## Question

**Does a magnetic field turn the electromigration force on an ion sideways?**

I have a straight metal line at 300 K with a current density $\mathbf J$ along its axis, and I put it in a field of 5 T normal to the axis. The force on an ion is usually written $Z^*e\mathbf E$, with an effective valence $Z^*$ that lumps together the direct force and the electron wind. Now $\mathbf E$ includes a Hall field. Do I insert the full $\mathbf E$, so that the sideways force is $Z^*e$ times the Hall field? If not, which part of the force turns, which way does it point, and how large is it?

## Answer

For a single isotropic band, under the premises below, the direct force follows $\mathbf E$, and the wind force follows $\mathbf J$. The sideways force therefore contains the direct valence $Z_d$ and not $Z^*$:

$$|F_\perp| = e\,|Z_d|\,|R_H|\,J B\qquad(\mathbf B\perp\mathbf J).$$

The six problems below derive this and then apply it to a model line at your temperature and field.

**Conventions.** The elementary charge is $e>0$, and the carriers are electrons of charge $-e$, density $n$ and band mass $m$. The current runs along $+x$ and the field along $+z$. The Hall coefficient is $R_H=E_y/(J_xB_z)$. SI units are used throughout.

**Premises.** The band is parabolic and isotropic, and the electrons are degenerate. The relaxation time $\tau$ is constant, and the response is linear in the electric field. An ion at rest scatters electrons elastically with a cross-section $\sigma(\theta)$ that depends on the scattering angle alone and is unchanged by $\mathbf B$. The direct force is $Z_de\mathbf E$ with the same scalar $Z_d$ for every direction of $\mathbf E$.

### Problem 1. Which electric field accompanies the current?

*Find the electron distribution in uniform fields $\mathbf E$ and $\mathbf B$, and express $\mathbf E$ through $\mathbf J$.*

**Solution.** Write $f=f_0+f_1$, where $f_0(\varepsilon)$ is the Fermi function. Since $\hbar\dot{\mathbf k}=-e(\mathbf E+\mathbf v\times\mathbf B)$, the steady Boltzmann equation to first order in $\mathbf E$ is

$$-\frac{e}{\hbar}\mathbf E\cdot\nabla_k f_0-\frac{e}{\hbar}(\mathbf v\times\mathbf B)\cdot\nabla_k f_1=-\frac{f_1}{\tau}.$$

The magnetic term with $f_0$ is absent because $\nabla_kf_0=\hbar\mathbf v f_0'$ is normal to $\mathbf v\times\mathbf B$. Try a Fermi sphere displaced by a drift velocity $\mathbf u$:

$$f_1=-f_0'\,m\,\mathbf v\cdot\mathbf u .$$

In $\nabla_kf_1$, the part from differentiating $f_0'$ is parallel to $\mathbf v$ and drops out. The remaining part is $-f_0'\hbar\mathbf u$. Substitution gives

$$-e\mathbf E\cdot\mathbf v f_0'+e(\mathbf v\times\mathbf B)\cdot\mathbf u\,f_0'=\frac{m}{\tau}\mathbf v\cdot\mathbf u\,f_0'.$$

Because $(\mathbf v\times\mathbf B)\cdot\mathbf u=-\mathbf v\cdot(\mathbf u\times\mathbf B)$, this holds for every $\mathbf v$ if

$$\frac{m\mathbf u}{\tau}=-e(\mathbf E+\mathbf u\times\mathbf B).$$

The particle flux follows from $-f_0'=\delta(\varepsilon-\varepsilon_F)$ and $n=k_F^3/(3\pi^2)$:

$$2\int\!\frac{d^3k}{(2\pi)^3}\,\mathbf v f_1=\frac{k_F^2}{4\pi^3\hbar v_F}\cdot\frac{4\pi}{3}\,m v_F^2\,\mathbf u=n\mathbf u .$$

Hence $\mathbf J=-ne\mathbf u$. Replacing $\mathbf u$ by $-\mathbf J/(ne)$ in the force balance gives

$$\boxed{\mathbf E=\rho\mathbf J+R_H\,\mathbf B\times\mathbf J},\qquad \rho=\frac{m}{ne^2\tau},\qquad R_H=-\frac1{ne}.$$

For a line with no current through its sides, $\mathbf J$ is along $x$, so

$$E_x=\rho J,\qquad E_y=R_HJB=-\frac{JB}{ne}.$$

If the side faces reflect electrons specularly, the uniform solution holds up to those faces. In that case $\mathbf u$ is along $x$, and $f_1\propto v_x$ is unchanged when $v_y$ is reversed.

### Problem 2. Which way does the electron wind blow?

*Calculate the momentum per unit time that the electrons of Problem 1 deliver to one ion.*

**Solution.** An electron scattered from $\mathbf k$ to $\mathbf k'$ gives the ion the momentum $\hbar(\mathbf k-\mathbf k')$. Summing over collisions, with the Pauli factor for the final state,

$$\mathbf F_w=2\int\!\frac{d^3k}{(2\pi)^3}\,v f(\mathbf k)\int d\Omega'\,\sigma(\theta)\,\hbar(\mathbf k-\mathbf k')\,[1-f(\mathbf k')].$$

The term with $f(\mathbf k)f(\mathbf k')$ changes sign when $\mathbf k$ and $\mathbf k'$ are exchanged, while $\sigma(\theta)$ does not. Its integral is zero. The isotropic $f_0$ also delivers no net momentum, so $f_1$ remains.

Averaging $\mathbf k'$ over the azimuth around $\mathbf k$ leaves $\mathbf k\cos\theta$. The inner integral is therefore $\hbar\mathbf k\,\sigma_{tr}$, with the transport cross-section

$$\sigma_{tr}=\int d\Omega\,(1-\cos\theta)\,\sigma(\theta).$$

With $\hbar\mathbf k=m\mathbf v$, and $v$ and $\sigma_{tr}$ taken at the Fermi energy,

$$\mathbf F_w=m v_F\sigma_{tr}\;2\int\!\frac{d^3k}{(2\pi)^3}\,\mathbf v f_1=n\,m v_F\sigma_{tr}\,\mathbf u .$$

In terms of the current density,

$$\boxed{\mathbf F_w=-\frac{m v_F\sigma_{tr}}{e}\,\mathbf J}.$$

The wind force is antiparallel to $\mathbf J$, along the electron drift. At fixed $\mathbf J$ the magnetic field does not appear in it.

To compare it with the direct force, define a wind valence by $\mathbf F_w=Z_we\rho\mathbf J$. Inserting $\rho$ from Problem 1 and the mean free path $\ell=v_F\tau$ gives

$$Z_w=-n\,\ell\,\sigma_{tr}.$$

The definition contains $\rho\mathbf J$, not $\mathbf E$. At $B=0$ the two are equal, and in a magnetic field they differ by the Hall field.

### Problem 3. What is the sideways force?

*Add the direct force and the wind force, and compare the sum with $Z^*e\mathbf E$, where $Z^*=Z_d+Z_w$.*

**Solution.** The direct force is $Z_de\mathbf E$ with $\mathbf E$ from Problem 1. Adding $Z_we\rho\mathbf J$ gives

$$\boxed{\mathbf F=Z^*e\rho\,\mathbf J+Z_deR_H\,\mathbf B\times\mathbf J}.$$

The first term lies along the current axis. The second is normal to both $\mathbf J$ and $\mathbf B$. For the chosen axes,

$$F_x=Z^*e\rho J,\qquad F_y=Z_deR_HJB=-\frac{Z_dJB}{n}.$$

This is the stated size $e|Z_d||R_H|JB$. If $\mathbf B$ makes an angle $\varphi$ with $\mathbf J$, the size acquires the factor $|\sin\varphi|$ from the vector product.

For $Z_d>0$ the sideways force points along $\mathbf J\times\mathbf B$, here $-y$. The magnetic force pushes the electrons toward the $-y$ side, and the negative charge collected there attracts the positive ion.

Inserting the full field into $Z^*e\mathbf E$ would give $Z^*eR_HJB$ for the sideways force. For $Z_d\neq0$ that differs from the correct value by the factor $Z^*/Z_d$. When the wind outweighs a positive direct valence, $Z^*$ is negative and the shortcut also gives the wrong direction.

For $Z^*\neq0$, the angle $\alpha$ between the force and the current axis follows from $|R_H|B/\rho=\omega_c\tau$ with $\omega_c=eB/m$:

$$\tan\alpha=\left|\frac{Z_d}{Z^*}\right|\omega_c\tau .$$

### Problem 4. What if the Hall voltage is shorted?

*Let the transverse electric field be zero, $E_y=0$, and let current flow along $y$. Find the force along $y$ and the force normal to the new current direction.*

**Solution.** From Problem 1, the $y$ component of the field is $E_y=\rho J_y+R_HBJ_x$. Setting it to zero gives

$$J_y=-\frac{R_HB}{\rho}J_x .$$

The direct force has no $y$ component now. The wind supplies all of it:

$$F_y=Z_we\rho J_y=-Z_weR_HBJ_x .$$

Thus the wind can push along $y$ once the current itself has a $y$ component. Relative to the current, however, the result of Problem 3 is unchanged. The unit vector $\hat{\mathbf z}\times\hat{\mathbf J}$ is normal to $\mathbf J$, and the wind has no component along it. The direct force has

$$Z_de\,\mathbf E\cdot(\hat{\mathbf z}\times\hat{\mathbf J})=Z_deR_H|\mathbf J|B .$$

"Sideways" in the result therefore means normal to $\mathbf J$. In a line with closed sides this is also normal to the line axis.

### Problem 5. Do the forces on all ions add up correctly?

*Take a model metal with $n_i$ identical ions per volume. They carry the whole positive charge, so that $Z_d=n/n_i$, and they do all the scattering independently. Find the total force per volume.*

**Solution.** Independent scattering gives $1/\tau=n_iv_F\sigma_{tr}$, and hence

$$\rho=\frac{m n_i v_F\sigma_{tr}}{ne^2}.$$

Along $x$, the direct forces add up to

$$n_iZ_de\rho J=ne\rho J=\frac{n_i m v_F\sigma_{tr}}{e}J .$$

This is exactly opposite to the summed wind force from Problem 2, so the total along $x$ is zero. Along $y$,

$$n_iZ_deR_HJB=neR_HJB=-JB .$$

Together, the force per volume is

$$n_i\mathbf F=\mathbf J\times\mathbf B .$$

This is the magnetic force on the current-carrying metal. The Hall field passes it from the electrons to the ions. Replacing $Z_d$ by $Z^*$ in the sideways force would make the sum zero here, because $Z^*=0$ in this model, and the magnetic force would be lost.

### Problem 6. How large is it in the line at 300 K and 5 T?

*Apply the result to a model metal line of width $w=$ 1000 nm with $J=$ 10¹⁰ A/m². Find the sideways force, its ratio to the axial force, and the concentration difference it can maintain across the line.*

**Solution.** The model has these assumed parameters:

| Assumed parameter | Value |
|---|---|
| electron density $n$ | 60 nm⁻³ |
| band mass $m$ | free-electron mass |
| mean free path $\ell$ at the line temperature | 20 nm |
| transport cross-section $\sigma_{tr}$ of the ion | 0.01 nm² |
| direct valence $Z_d$ | 1 |

The numbers below belong to this model line. Its Fermi energy is 5.59 eV, and the thermal energy is 0.0259 eV. The latter is less than one hundredth of the former, in keeping with the degenerate premise.

**Fields.** The density and mass fix $v_F=\hbar(3\pi^2n)^{1/3}/m$, and then $\rho=mv_F/(ne^2\ell)$. The axial field $\rho J$ is 415 V/m. The Hall field $R_HJB$ has the size 5.20 V/m and points along $-y$.

**Forces.** The wind valence is $Z_w=-n\ell\sigma_{tr}=$ −12, so $Z^*=$ −11. This gives:

| Quantity | Value |
|---|---|
| axial force $F_x$ | −7.31 × 10⁻¹⁶ N |
| sideways force $F_y$ | −8.33 × 10⁻¹⁹ N |
| ratio $F_y/F_x$ | 0.00114 |

Both components are negative. The ion is driven along the electron drift and slightly toward the side where the electrons collect. The sideways part is less than one hundredth of the axial part. The shortcut $Z^*eE_y$ would multiply the sideways force by −11 and reverse its direction.

The sideways force $F_y$ is plotted against the ion's transport cross-section $\sigma_{tr}$, with $J=$ 10¹⁰ A/m², $B=$ 5 T, $n=$ 60 nm⁻³, $\ell=$ 20 nm and $Z_d=$ 1 held fixed. The derived force stays constant, because the wind has no part in it. The shortcut agrees with it only at $\sigma_{tr}=0$ and has the wrong sign above $\sigma_{tr}=$ 8.33 × 10⁻⁴ nm², where $Z^*$ becomes negative.

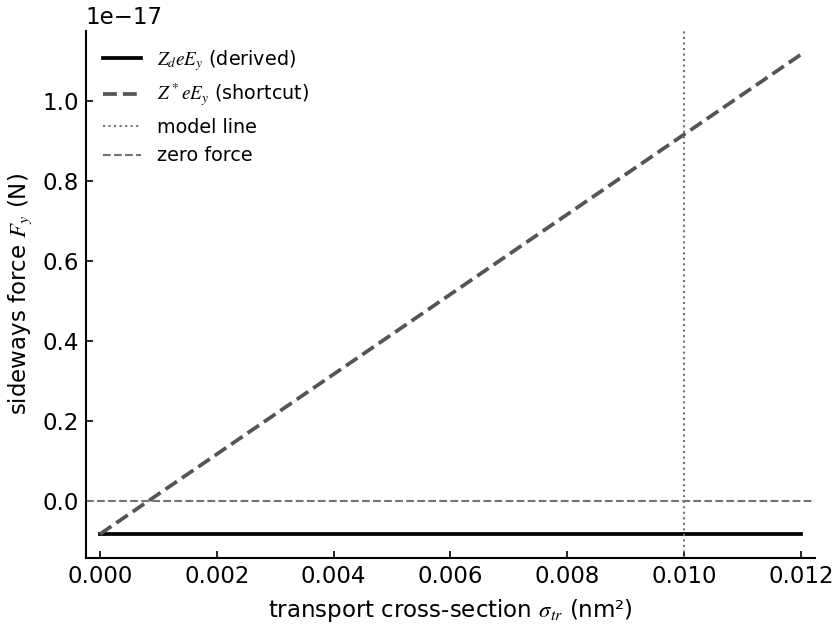

**Effect across the width.** Let the mobile ions be dilute, with isotropic diffusivity $D$, no elastic interaction with the line, and no flux through its sides. With the Einstein relation for their mobility, the steady state across the line obeys

$$-D\frac{dc}{dy}+\frac{D}{k_BT}F_yc=0,\qquad c(y)\propto e^{F_yy/k_BT}.$$

The concentration at the $-y$ side exceeds that at the $+y$ side by the factor $e^{|F_y|w/k_BT}$. The exponent is 2.01 × 10⁻⁴, below one thousandth, so the model line develops a concentration difference of less than two parts in a thousand.

If your line meets the premises above, use $Z^*e\rho J$ along the current and $Z_deR_HJB$ across it.